\subsection*{Problem 1. The yield of a set of cores}

\textbf{Lecturer.} A chip carries $N$ identical cores, and we want the mean and variance of the number $K$ of good ones when faults cluster. Each chip draws one positive number $G$, which multiplies the fault rate of all its cores, from the gamma density
\begin{equation}
f(g)=\frac{a^a}{\Gamma(a)}\,g^{a-1}e^{-ag},\qquad g>0,
\label{eq:density}
\end{equation}
with shape $a>0$. Given $G=g$, the fault numbers $X_1,\dots,X_N$ of the cores are independent Poisson variables of mean $mg$, with $m>0$. A core is good if it has no fault and bad otherwise. Find the mean and variance of $G$, and the probability $y_k$ that $k$ cores named in advance are all good.

\paragraph{Solution.}
\textbf{Student.} A gamma density has a shape and a scale. Haven't you lost some cases by keeping one parameter?

\textbf{Lecturer.} The fault numbers depend on the product $mg$, so a change of scale can be absorbed into $m$. To see what my choice of scale means, use the gamma integral
\begin{equation}
\int_0^\infty g^{b-1}e^{-rg}\,dg=\frac{\Gamma(b)}{r^b},\qquad b>0,\quad r>0.
\label{eq:integral}
\end{equation}
With $r=a$ and $b=a+1$ it gives $\mathrm{E}[G]=1$, and with $b=a+2$ it gives $\mathrm{E}[G^2]=1+1/a$. Hence $\mathrm{Var}(G)=1/a$, and a small shape means large differences between chips. The mean fault number of a core is $\mathrm{E}[X_i]=m\,\mathrm{E}[G]=m$.

\textbf{Student.} Then a core has $m$ faults on average, and the Poisson law makes its yield $e^{-m}$.

\textbf{Lecturer.} The Poisson law holds at fixed $g$, where the probability of a good core is $p(g)=e^{-mg}$. You must average that probability over the chips, whereas you averaged its exponent. Taking $b=a$ and $r=a+s$ in \eqref{eq:integral} gives, for $s\ge0$,
\begin{equation}
L(s)=\mathrm{E}\left[e^{-sG}\right]=\frac{a^a}{(a+s)^a}=\left(1+\frac{s}{a}\right)^{-a}.
\label{eq:laplace}
\end{equation}
At fixed $g$ the cores are independent, so $k$ named cores are all good with probability $p(g)^k=e^{-kmg}$. Averaging gives
\begin{equation}
y_k=\mathrm{E}\left[p(G)^k\right]=L(km)=\left(1+\frac{km}{a}\right)^{-a},
\label{eq:yk}
\end{equation}
with $y_0=1$. We write $y=y_1$ for the yield of one core. Since $\ln(1+t)<t$ for $t>0$, we have $a\ln(1+m/a)<m$, and therefore $y>e^{-m}$: your estimate is too low.

\subsection*{Problem 2. The covariance of two cores}

\textbf{Lecturer.} Let $I_i$ be $1$ if core $i$ is good and $0$ if it is bad. For $N\ge2$, find the variance of $I_i$ and the covariance of $I_i$ and $I_j$ for $i\ne j$. Show that their correlation coefficient lies strictly between $0$ and $1$.

\paragraph{Solution.}
\textbf{Student.} The variance I can do. An indicator equals its own square, so $\mathrm{E}[I_i^2]=\mathrm{E}[I_i]=y$ and
\begin{equation}
\mathrm{Var}(I_i)=y(1-y).
\label{eq:single}
\end{equation}
But you assumed independent cores, so the covariance should vanish.

\textbf{Lecturer.} I assumed independence given $G$. The product $I_iI_j$ equals $1$ when both cores are good and $0$ otherwise, so its mean is $y_2$ from \eqref{eq:yk}. The covariance is therefore
\begin{equation}
c=\mathrm{Cov}(I_i,I_j)=y_2-y^2=\mathrm{Var}\bigl(p(G)\bigr).
\label{eq:cov}
\end{equation}
The last form follows because $y_2$ is the mean of $p(G)^2$ and $y$ is the mean of $p(G)$. To fix the sign, square the single-core yield:
\begin{equation}
y^2=\left(1+\frac{2m}{a}+\frac{m^2}{a^2}\right)^{-a}<\left(1+\frac{2m}{a}\right)^{-a}=y_2.
\end{equation}
Thus $c>0$. Equation \eqref{eq:yk} also gives $y_2<y$, so that $c<y(1-y)$, and the correlation coefficient obeys
\begin{equation}
0<\rho=\frac{y_2-y^2}{y(1-y)}<1.
\label{eq:rho}
\end{equation}

\textbf{Student.} Nothing in the premises lets one core damage another. How can the state of the first change the chances of the second?

\textbf{Lecturer.} It carries information about the multiplier they share. By Bayes' rule, finding core $i$ good reweights the density $f(g)$ by $e^{-mg}/y$, which favours small $g$. The probability that core $j$ is then good as well is
\begin{equation}
\frac{y_2}{y}=\left(\frac{a+2m}{a+m}\right)^{-a}=\left(1+\frac{m}{a+m}\right)^{-a},
\end{equation}
and this exceeds $y$ because $m/(a+m)<m/a$.

\subsection*{Problem 3. The mean and variance of the count}

\textbf{Lecturer.} Write the number of good cores as $K=I_1+\dots+I_N$. Find its mean and variance, and check the variance by listing the outcomes for $N=2$.

\paragraph{Solution.}
\textbf{Student.} The indicators are correlated, so I doubt that I may add their means.

\textbf{Lecturer.} Expectation is linear whether or not the terms are independent, so $\mathrm{E}[K]=Ny$. The correlation enters when we square the sum:
\begin{equation}
K^2=\sum_{i}I_i^2+\sum_{i\ne j}I_iI_j .
\end{equation}
The first sum has $N$ terms of mean $y$, and the second has $N(N-1)$ terms of mean $y_2$. Hence $\mathrm{E}[K^2]=Ny+N(N-1)y_2$. Now subtract the squared mean, split as $N^2y^2=Ny^2+N(N-1)y^2$. The result is
\begin{equation}
\mathrm{E}[K]=Ny,\qquad
\mathrm{Var}(K)=Ny(1-y)+N(N-1)\left(y_2-y^2\right),
\label{eq:main}
\end{equation}
where
\begin{equation}
y=\left(1+\frac{m}{a}\right)^{-a},\qquad y_2=\left(1+\frac{2m}{a}\right)^{-a}.
\label{eq:yields}
\end{equation}
It holds for identical cores whose fault numbers are independent Poisson variables given one common gamma multiplier, for any $N\ge1$, $m>0$ and $a>0$.

\textbf{Student.} There are $N(N-1)/2$ pairs of cores. Haven't you counted each of them twice?

\textbf{Lecturer.} The square contains each pair twice, once as $I_iI_j$ and once as $I_jI_i$. Test the factor with two cores.

\textbf{Student.} Both are good with probability $y_2$. The first is good and the second bad with probability $y-y_2$, and the reverse has the same probability. So $\mathrm{E}[K^2]=4y_2+2(y-y_2)$, and the variance is $2y+2y_2-4y^2$. That equals $2y(1-y)+2(y_2-y^2)$, which is \eqref{eq:main} with the factor $N(N-1)=2$.

\textbf{Lecturer.} With \eqref{eq:rho} we can also write the variance as a product:
\begin{equation}
\mathrm{Var}(K)=Ny(1-y)\,\Phi,\qquad \Phi=1+(N-1)\rho .
\label{eq:inflation}
\end{equation}
The factor $Ny(1-y)$ is the variance of a binomial count with the same mean, and we call $\Phi$ the inflation factor. For $N\ge2$ the bounds on $\rho$ give $1<\Phi<N$. A binomial law on $N$ cores that matches the mean of $K$ therefore has too small a variance.

\subsection*{Problem 4. Variance components and limits}

\textbf{Lecturer.} Split $\mathrm{Var}(K)$ into a part arising at fixed $G$ and a part arising from the variation of $G$. Examine large $a$, small $m$ and large $N$. Then find the variance of the average count over $n$ independent chips.

\paragraph{Solution.}
\textbf{Student.} Equation \eqref{eq:main} is already split. Its first term must be the variance at fixed $G$, and its second the variance between chips.

\textbf{Lecturer.} Compute the two parts and compare. Given $G$, the count is binomial with mean $Np$ and variance $Np(1-p)$, where $p=p(G)$. The average of this variance is $N(y-y_2)$, and the variance of this mean is $N^2c$ by \eqref{eq:cov}. The law of total variance adds them:
\begin{equation}
\mathrm{Var}(K)=N(y-y_2)+N^2\left(y_2-y^2\right).
\label{eq:components}
\end{equation}
Since $y(1-y)=(y-y_2)+c$, this agrees with \eqref{eq:main}. Your first term contains an amount $Nc$ that belongs to the variation of $G$.

\textbf{Student.} Then the excess over the binomial variance should disappear when $G$ stops varying.

\textbf{Lecturer.} It does. As $a\to\infty$ at fixed $m$, we have $y\to e^{-m}$ and $y_2\to e^{-2m}$, so $c\to0$. The excess also disappears if each core draws its own independent multiplier from \eqref{eq:density}. The yield of a core is then still $y$, but the indicators are independent and $K$ is binomial. We call this the independent model and use it for comparison, because it has the same mean $Ny$.

\textbf{Student.} For cores with few faults, $c$ is of second order in $m$. Why not drop it?

\textbf{Lecturer.} Expand at fixed $a$. The logarithms of \eqref{eq:yields} give $\ln(y_2/y^2)=m^2/a+O(m^3)$, while $y(1-y)=m+O(m^2)$. Therefore
\begin{equation}
c=\frac{m^2}{a}+O(m^3),\qquad \rho=\frac{m}{a}+O(m^2).
\end{equation}
The ratio of the second term of \eqref{eq:main} to the first is $(N-1)\rho$, whose leading term is $(N-1)m/a$. It involves the mean fault number of all the other cores together, so a small $m$ does not by itself justify dropping $c$.

\textbf{Student.} With many cores, at least, the good fraction should settle down to $y$.

\textbf{Lecturer.} Divide \eqref{eq:components} by $N^2$ and let $N$ grow at fixed $m$ and $a$:
\begin{equation}
\mathrm{Var}\left(\frac{K}{N}\right)=\frac{y-y_2}{N}+c\;\longrightarrow\;c>0 .
\end{equation}
The first term is the mean square of $K/N-p(G)$, so the fraction settles, in mean square, to that chip's own $p(G)$. To average over $G$ you need more chips. For $n$ independent chips, each with its own multiplier, the average count $\bar K$ has
\begin{equation}
\mathrm{Var}(\bar K)=\frac{Ny(1-y)\,\Phi}{n}.
\label{eq:sample}
\end{equation}
The estimate $\bar K/N$ of $y$ thus has the variance $y(1-y)\Phi/(nN)$, so each chip counts as $N/\Phi$ independent cores. Because $\Phi=N\rho+(1-\rho)>N\rho$, this effective number stays below $1/\rho$ however many cores the chip has.

\subsection*{Problem 5. The probability of each count}

\textbf{Lecturer.} Find the probability $P_k$ that $K=k$. For $N\ge2$, decide whether a common multiplier raises the probability of having at least $k$ good cores for every threshold $k$, compared with the independent model.

\paragraph{Solution.}
\textbf{Student.} At fixed $G$ the probability is $\binom{N}{k}p^k(1-p)^{N-k}$. But \eqref{eq:yk} averages powers of $p$, and this contains powers of $1-p$.

\textbf{Lecturer.} Expand $(1-p)^{N-k}$ by the binomial theorem. The sum is finite, so we may average it term by term:
\begin{equation}
P_k=\binom{N}{k}\sum_{j=0}^{N-k}(-1)^j\binom{N-k}{j}\,y_{k+j}.
\label{eq:distribution}
\end{equation}
In the independent model the corresponding probability is
\begin{equation}
Q_k=\binom{N}{k}y^k(1-y)^{N-k}.
\label{eq:binomial}
\end{equation}
For a chip with all cores good these give $P_N=y_N$ and $Q_N=y^N$. Bernoulli's inequality, $(1+m/a)^N>1+Nm/a$ for $N\ge2$, then shows that $P_N>Q_N$.

\textbf{Student.} So there are more perfect chips. Surely there are then more chips above every lower threshold too.

\textbf{Lecturer.} The equal means forbid it. A count $K$ meets $K$ of the thresholds $1,\dots,N$, so taking expectations gives
\begin{equation}
\sum_{k=1}^{N}\Pr(K\ge k)=\mathrm{E}[K]=Ny
\label{eq:tails}
\end{equation}
in both models. The term with $k=N$ is larger with the common multiplier. At least one other term must therefore be smaller, and at that threshold the common multiplier lowers the yield.

\subsection*{Problem 6. Logic that has no spare}

\textbf{Lecturer.} Add a block of shared logic whose fault number, given $G=g$, is Poisson with mean $m_0g$ and independent of the cores. A fault in this block scraps the chip. Call a chip with good shared logic a survivor. Find the fraction of survivors, and the mean and variance of $K$ among them.

\paragraph{Solution.}
\textbf{Student.} By \eqref{eq:laplace} the fraction is
\begin{equation}
Y_0=L(m_0)=\left(1+\frac{m_0}{a}\right)^{-a}.
\label{eq:survive}
\end{equation}
The screening doesn't look at the cores, so I would leave \eqref{eq:main} as it stands.

\textbf{Lecturer.} The screening selects on $G$, as finding a good core did in Problem 2. By Bayes' rule the density of $G$ among survivors is
\begin{equation}
\frac{f(g)\,e^{-m_0g}}{Y_0}=\frac{(a+m_0)^a}{\Gamma(a)}\,g^{a-1}e^{-(a+m_0)g}.
\end{equation}
This is a gamma density with the same shape $a$ and with mean $a/(a+m_0)$. Among survivors the rescaled multiplier $G'=(1+m_0/a)G$ therefore has the density \eqref{eq:density}. The conditional mean fault number of a core is $mG=m'G'$, where
\begin{equation}
m'=\frac{m}{1+m_0/a}.
\label{eq:shift}
\end{equation}
Given $G$, the cores are independent of the shared logic, so they remain independent Poisson variables after the screening. All the premises of Problem 1 hold again, and the results of Problems 1 to 5 apply to survivors with $m'$ in place of $m$. We mark quantities evaluated at $m'$ with a prime. Since $m'<m$ for $m_0>0$, survivors have a higher mean count than unscreened chips.

\subsection*{Problem 7. Graphics chips binned by working shader clusters}

\textbf{Lecturer.} Take a model graphics chip with $N=32$ shader clusters, each of which is one core in our sense. Its assumed parameters are an area $A=10$~mm$^2$ per shader cluster, an area $A_0=100$~mm$^2$ of shared logic, a mean density $D=0.5$~cm$^{-2}$ of faults and a shape $a=2$. The mean fault numbers are $m=DA$ and $m_0=DA_0$. A survivor is sold with $N$, $N-2$ or $N-4$ shader clusters enabled, whichever is the largest number its good ones can supply, regardless of their positions. With fewer than $N-4$ it is rejected.

Find the mean and variance of the count, the share of each bin, and the standard deviation of the average count over $n=100$ independent survivors. Compare with the independent model at the same mean.

\paragraph{Solution.}
\textbf{Student.} The mean fault numbers are $m=0.0500$ and $m_0=0.500$. Before screening, \eqref{eq:main} gives a mean of $30.46$ good shader clusters and a variance of $2.54$. By \eqref{eq:survive} a fraction $Y_0=0.640$ survives, and \eqref{eq:shift} gives $m'=0.0400$. For the survivors,
\begin{equation}
y'=0.961169,\qquad y_2'=0.924556,\qquad c'=0.000711.
\end{equation}
The correlation coefficient is $\rho'=0.0190$. Can a correlation of less than one part in fifty matter?

\textbf{Lecturer.} Each shader cluster is correlated with $N-1$ others, so the inflation factor is $\Phi'=1.59$. The mean count among survivors is $Ny'=30.76$, and the two terms of \eqref{eq:main} give
\begin{equation}
\mathrm{Var}(K\mid\mbox{survivor})=1.194+0.705=1.899.
\end{equation}
The standard deviation is $1.38$ shader clusters, against $1.09$ in the independent model. By \eqref{eq:components}, the variation of the multiplier accounts for $38.3$\% of the variance.

\textbf{Student.} The chips are sold by bin, and a variance is not a bin share. Show me that the shares change.

\textbf{Lecturer.} Sum \eqref{eq:distribution} and \eqref{eq:binomial}, evaluated at $m'$, over the counts in each bin, and obtain the rejects as the remainder. The shares, in percent of the survivors, are these.

\begin{center}
\begin{tabular}{llrr}
\hline
Bin & Good shader clusters & Common multiplier & Independent \\
\hline
Full & $N$ & 37.2 & 28.2 \\
Second & $N-2$ or $N-1$ & 46.8 & 59.2 \\
Third & $N-4$ or $N-3$ & 12.9 & 11.9 \\
Rejected & fewer than $N-4$ & 3.05 & 0.74 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The common multiplier gives more full chips and also more rejects, while the second bin shrinks. So the threshold $N-4$ is one of those at which it lowers the yield, as \eqref{eq:tails} required of at least one.

\textbf{Lecturer.} Yes, and the rejected share is $4.1$ times that of the independent model, although the mean counts agree. To refer a share to all chips made, multiply it by $Y_0$. In this model the full bin takes $23.8$\% of all chips, and the three saleable bins together take $62.1$\%.

\textbf{Student.} For monitoring the process I would use the average over the sample. Doesn't averaging remove the difference between the two models?

\textbf{Lecturer.} Equation \eqref{eq:sample} divides both variances by $n$ and leaves their ratio at $\Phi'$. For $n=100$ survivors the standard deviation of $\bar K$ is $0.138$, against $0.109$ in the independent model, and each chip counts as $20.1$ independent shader clusters out of its $32$. Control limits set at three standard deviations of the independent model would lie at $3/\sqrt{\Phi'}=2.38$ standard deviations of $\bar K$. With the variance \eqref{eq:main}, the limits at three standard deviations for this model chip are
\begin{equation}
Ny'\pm3\sqrt{\frac{Ny'(1-y')+N(N-1)\left(y_2'-y'^2\right)}{n}}=30.76\pm0.41
\end{equation}
good shader clusters per survivor.

The number $N/\Phi'$ of independent shader clusters that a survivor is worth follows $N$ on small chips and then levels off below $1/\rho'$, the sooner the smaller the shape $a$. The figure shows it against $N$ for three shapes, with $m=0.0500$ and $m_0=0.500$ held fixed. For our shape $a=2$, adding shader clusters can raise it from the present 20.1 to no more than 52.5, so much tighter control limits on the good fraction need more chips.

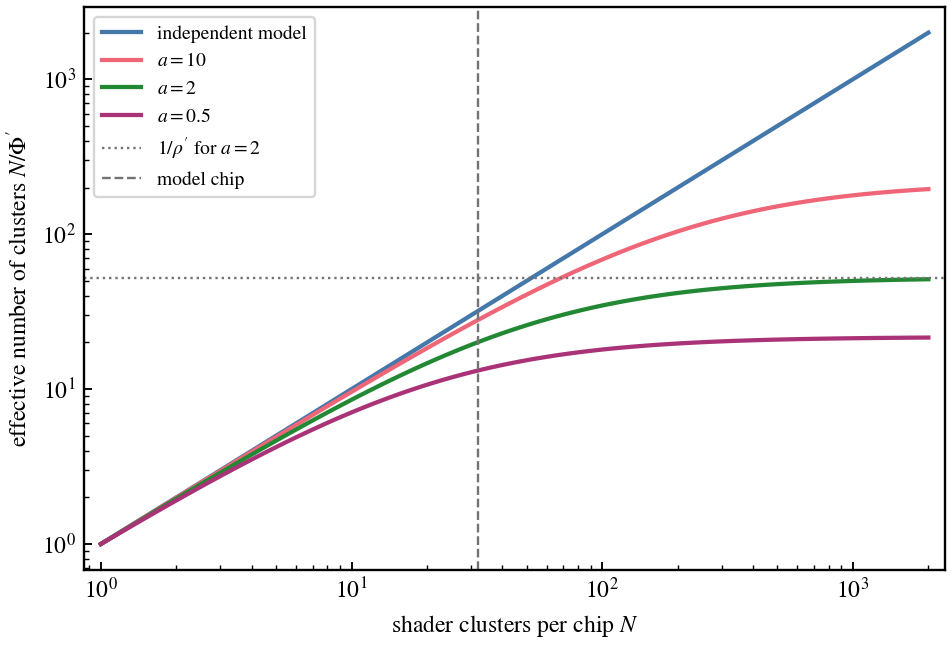

\end{document_placeholder}